# Substrate current from impact ionisation near the drain

**Conventions.** An n-channel transistor is biased in saturation. The coordinate $x$ runs along the channel towards the drain, with $x=0$ where the channel potential $V(x)$ equals $V_{Dsat}$ and $x=\Lambda$ at the drain, where $V=V_{DS}$. The field $E=dV/dx$ is the magnitude of the lateral field, and all currents are magnitudes. Write

$$U=V_{DS}-V_{Dsat}>0 .$$

The ionisation coefficient $\alpha(E)=A\,e^{-B/E}$ is the number of electron–hole pairs that one electron creates per unit path. It is local: it depends on the field at the same point.

## Problem 1. Field between saturation point and drain

The current flows in a silicon layer of depth $d$ and permittivity $\varepsilon_s$, under an oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. Premises for $0\le x\le\Lambda$:

- $V(x)$ serves as both the depth average and the interface potential.
- The mean charge density $\rho$ and the vertical displacement $D_b$ leaving through the bottom of the layer do not depend on $x$.
- At $x=0$: $V=V_{Dsat}$, $V'=E_{sat}$, $V''=0$.

Find $E(x)$ and the peak field $E_m$.

**Solution.** Apply Gauss's law to a slice of length $dx$ and unit width. The two vertical faces give the outward flux $-\varepsilon_s d\,V''dx$. The oxide face gives $\varepsilon_{ox}(V-V_g)\,dx/t_{ox}$, where $V_g$ is the gate potential shifted by the constant flat-band voltage. Hence

$$-\varepsilon_s d\,V''+\frac{\varepsilon_{ox}}{t_{ox}}(V-V_g)+D_b=\rho d .$$

Subtract the same equation at $x=0$, where $V''=0$. The constants $V_g$, $D_b$ and $\rho$ cancel:

$$V''=\frac{V-V_{Dsat}}{l^2},\qquad l=\sqrt{\frac{\varepsilon_s}{\varepsilon_{ox}}\,d\,t_{ox}} .$$

The two remaining conditions at $x=0$ select

$$V-V_{Dsat}=lE_{sat}\sinh\frac{x}{l},\qquad E=E_{sat}\cosh\frac{x}{l} .$$

From $\cosh^2-\sinh^2=1$,

$$E^2=E_{sat}^2+\frac{(V-V_{Dsat})^2}{l^2} .$$

The field rises towards the drain, so its peak is at $x=\Lambda$:

$$E_m=\sqrt{E_{sat}^2+\frac{U^2}{l^2}},\qquad \Lambda=l\,\operatorname{arsinh}\frac{U}{lE_{sat}} .$$

## Problem 2. From ionisation to substrate current

An electron current $I_S$ enters at $x=0$. Electrons alone ionise, every generated hole leaves through the substrate, and every electron reaches the drain. The field profile of Problem 1 is kept fixed. Express $I_{sub}/I_D$ through

$$K=\int_0^\Lambda\alpha(E(x))\,dx .$$

**Solution.** In a step $dx$ the electron current grows by the pairs created there:

$$\frac{dI_n}{dx}=\alpha I_n\quad\Rightarrow\quad I_D=I_n(\Lambda)=I_S\,e^{K} .$$

The hole current equals the gain in electron current, $I_{sub}=I_D-I_S$. Therefore

$$\frac{I_{sub}}{I_D}=1-e^{-K} .$$

For $K\ge0$,

$$K-\tfrac12K^2\le 1-e^{-K}\le K .$$

Weak multiplication means $K\ll1$. Then $I_{sub}/I_D=K$ to leading order, with a relative error of at most $K/2$ measured against $K$.

## Problem 3. The integral over field

Rewrite $K$ first as an integral over potential, then in a form that exposes the region near the peak field. Use

$$b=\frac{Bl}{U},\qquad \epsilon=\frac{lE_{sat}}{U},\qquad r=\frac{E_m}{B},\qquad \eta=\frac{E_{sat}}{E_m} .$$

**Solution.** Since $dx=dV/E$, the substitution $t=(V-V_{Dsat})/U$ gives $E=(U/l)\sqrt{t^2+\epsilon^2}$ and

$$K=Al\int_0^1\frac{e^{-b/\sqrt{t^2+\epsilon^2}}}{\sqrt{t^2+\epsilon^2}}\,dt .$$

For the second form, differentiate $E=E_{sat}\cosh(x/l)$ to get $dx=l\,dE/\sqrt{E^2-E_{sat}^2}$:

$$K=Al\int_{E_{sat}}^{E_m}\frac{e^{-B/E}}{\sqrt{E^2-E_{sat}^2}}\,dE .$$

Let $s=B/E-B/E_m$ measure the loss in the exponent below the peak. Then $E=E_m/(1+rs)$ and $|dE|=E^2ds/B$, so

$$K=Al\,r\,e^{-1/r}J,\qquad J=\int_0^{s_1}\frac{e^{-s}\,ds}{(1+rs)\sqrt{1-\eta^2(1+rs)^2}},\qquad s_1=\frac{1/\eta-1}{r} .$$

## Problem 4. Leading order

Show that $J\to1$ for $E_{sat}\ll E_m\ll B$. Then find the condition under which $E_m$ may be replaced by $U/l$ in the exponent, and state the resulting substrate current.

**Solution.** Let $r\to0$ and $\eta\to0$, with $\eta<1/2$. Split the integral at $1+rs=1/(2\eta)$.

*Lower part.* The square root is at least $\sqrt3/2$, so the integrand is bounded by $(2/\sqrt3)\,e^{-s}$. At fixed $s$ it tends to $e^{-s}$. By dominated convergence this part tends to $\int_0^\infty e^{-s}ds=1$.

*Upper part.* Put $y=\eta(1+rs)$, so that $ds/(1+rs)=dy/(ry)$. The exponential is at most its value at the split, and the part is bounded by

$$\frac1r\exp\!\left[-\frac{1/(2\eta)-1}{r}\right]\int_{1/2}^1\frac{dy}{y\sqrt{1-y^2}}
=\frac{\operatorname{arcosh}2}{r}\exp\!\left[-\frac{1/(2\eta)-1}{r}\right]\to0 .$$

Thus $J\to1$ and

$$K\simeq\frac{A\,l\,E_m}{B}\,e^{-B/E_m} .$$

Now insert $E_m=(U/l)\sqrt{1+\epsilon^2}$. The prefactor becomes $AU/B$ as $\epsilon\to0$. The exponent needs a separate check, because $b$ is large:

$$0\le b-\frac{B}{E_m}=b\left(1-\frac1{\sqrt{1+\epsilon^2}}\right)\le\frac{b\epsilon^2}{2} .$$

The replacement $B/E_m\to b$ leaves the leading order of $K$ unchanged if

$$\frac{b\epsilon^2}{2}=\frac{B\,E_{sat}^2\,l^3}{2U^3}\ll1 .$$

With this condition, $E_{sat}\ll E_m\ll B$ and $K\ll1$,

$$\boxed{\frac{I_{sub}}{I_D}\simeq\frac AB\,(V_{DS}-V_{Dsat})\exp\!\left[-\frac{Bl}{V_{DS}-V_{Dsat}}\right]}$$

The factor $U/B$ has a direct reading. Near the drain, $\alpha$ falls by a factor $e$ when $B/E$ rises by 1. With $E_{sat}\ll E_m\ll B$ this takes a path of length $lE_m/B\simeq U/B$, and $K$ is the peak coefficient times this length.

## Problem 5. First correction and straight-line form

(a) For $E_{sat}\to0$ at fixed $U$, bound the error of the leading-order $K$. (b) Find the logarithmic slope of the boxed result with drain voltage, and the axes on which the result is a straight line. Take $A$, $B$, $l$ and $V_{Dsat}$ as constant.

**Solution.** (a) In this limit $r=1/b$ and $J=\int_0^\infty e^{-s}(1+rs)^{-1}ds$. From $1-rs\le(1+rs)^{-1}\le1$,

$$1-\frac1b\le J\le1 .$$

The boxed expression then lies above $K$, and the difference is at most a fraction $1/b$ of the boxed expression.

(b) Differentiate the logarithm:

$$\frac{d}{dV_{DS}}\ln\frac{I_{sub}}{I_D}=\frac1U+\frac{Bl}{U^2} .$$

Dividing the boxed result by $U$ and taking the logarithm, with $I_{sub}/(I_DU)$ and $A/B$ in the same unit, gives

$$\ln\frac{I_{sub}}{I_D\,U}=\ln\frac AB-\frac{Bl}{U} .$$

Plotted against $1/U$, this is a line of slope $-Bl$ and intercept $\ln(A/B)$.

## Problem 6. Drain sweep with a thin gate oxide

An n-channel transistor has a gate oxide of 10 nm. Its drain voltage is swept from 4 to 7 V at fixed gate voltage. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the silicon layer | 12 |
| relative permittivity of the oxide | 4 |
| layer depth $d$ | 300 nm |
| $V_{Dsat}$, constant in the sweep | 2 V |
| $E_{sat}$ | 2 × 10⁴ V/cm |
| $A$ | 2 × 10⁶ cm⁻¹ |
| $B$ | 2 × 10⁶ V/cm |

Find $I_{sub}/I_D$ from the boxed result and compare it with $1-e^{-K}$, where $K$ is the full integral of Problem 3.

**Solution.** Problem 1 gives $l=$ 94.9 nm, hence $Bl=$ 19.0 V. At the end of the sweep the high-field region has length $\Lambda=$ 376 nm, and the model channel is taken to be longer than this.

First the quantities that enter the conditions:

| $V_{DS}$ (V) | $E_m$ (V/cm) | $E_m/B$ | $E_{sat}/E_m$ | $b\epsilon^2/2$ |
|---|---|---|---|---|
| 4 | 2.12 × 10⁵ | 0.106 | 0.0944 | 0.0427 |
| 5 | 3.17 × 10⁵ | 0.158 | 0.0631 | 0.0126 |
| 6 | 4.22 × 10⁵ | 0.211 | 0.0474 | 0.00534 |
| 7 | 5.27 × 10⁵ | 0.264 | 0.0379 | 0.00273 |

Then the current ratios:

| $V_{DS}$ (V) | boxed result | $1-e^{-K}$ | boxed / full |
|---|---|---|---|
| 4 | 1.52 × 10⁻⁴ | 1.46 × 10⁻⁴ | 1.04 |
| 5 | 0.00538 | 0.00478 | 1.12 |
| 6 | 0.0348 | 0.0293 | 1.19 |
| 7 | 0.112 | 0.0883 | 1.27 |

The boxed result exceeds the full one at all four voltages, and the quotient grows from row to row. At 7 V the bound $1/b$ of Problem 5 is 0.264, and the bound $K/2$ of Problem 2 is 0.0462.

Over the sweep the boxed ratio grows by a factor of 741. Its logarithmic slope falls from 5.24 V⁻¹ at the start to 0.959 V⁻¹ at the end.

Both curves flatten towards high drain voltage on the logarithmic scale, and the boxed result stays above the full one. They show $I_{sub}/I_D$ against $V_{DS}$ from the boxed result and from $1-e^{-K}$, with the oxide thickness fixed at 10 nm, $V_{Dsat}$ at 2 V and the other assumed parameters at their tabulated values.

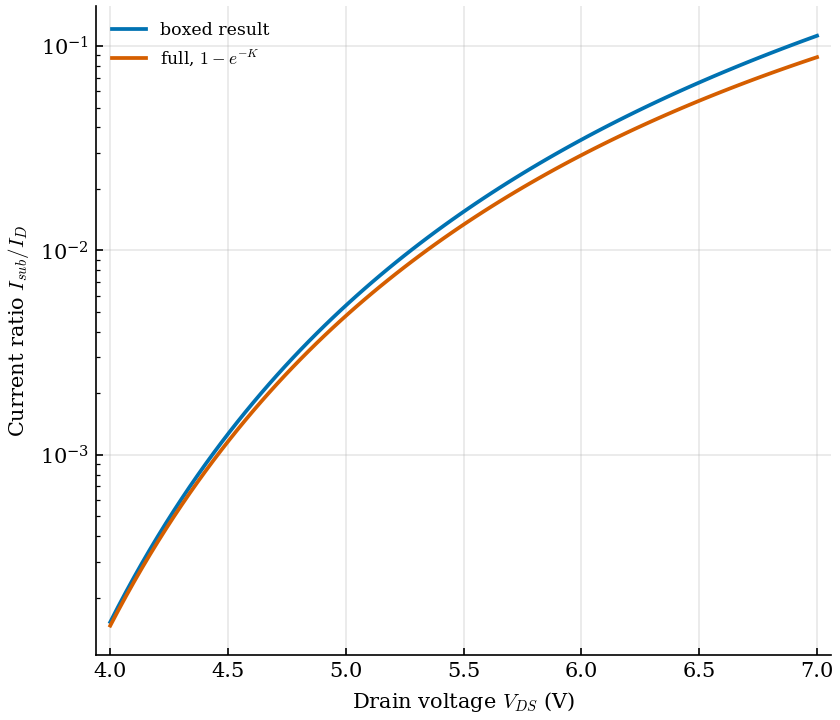

As a check on the straight-line form, draw the line of Problem 5 through the two end values of $1-e^{-K}$. Its slope corresponds to an apparent $Bl$ of 18.3 V, against the input value of 19.0 V. The difference comes from the terms beyond leading order. These numbers belong to the model with its assumed parameters.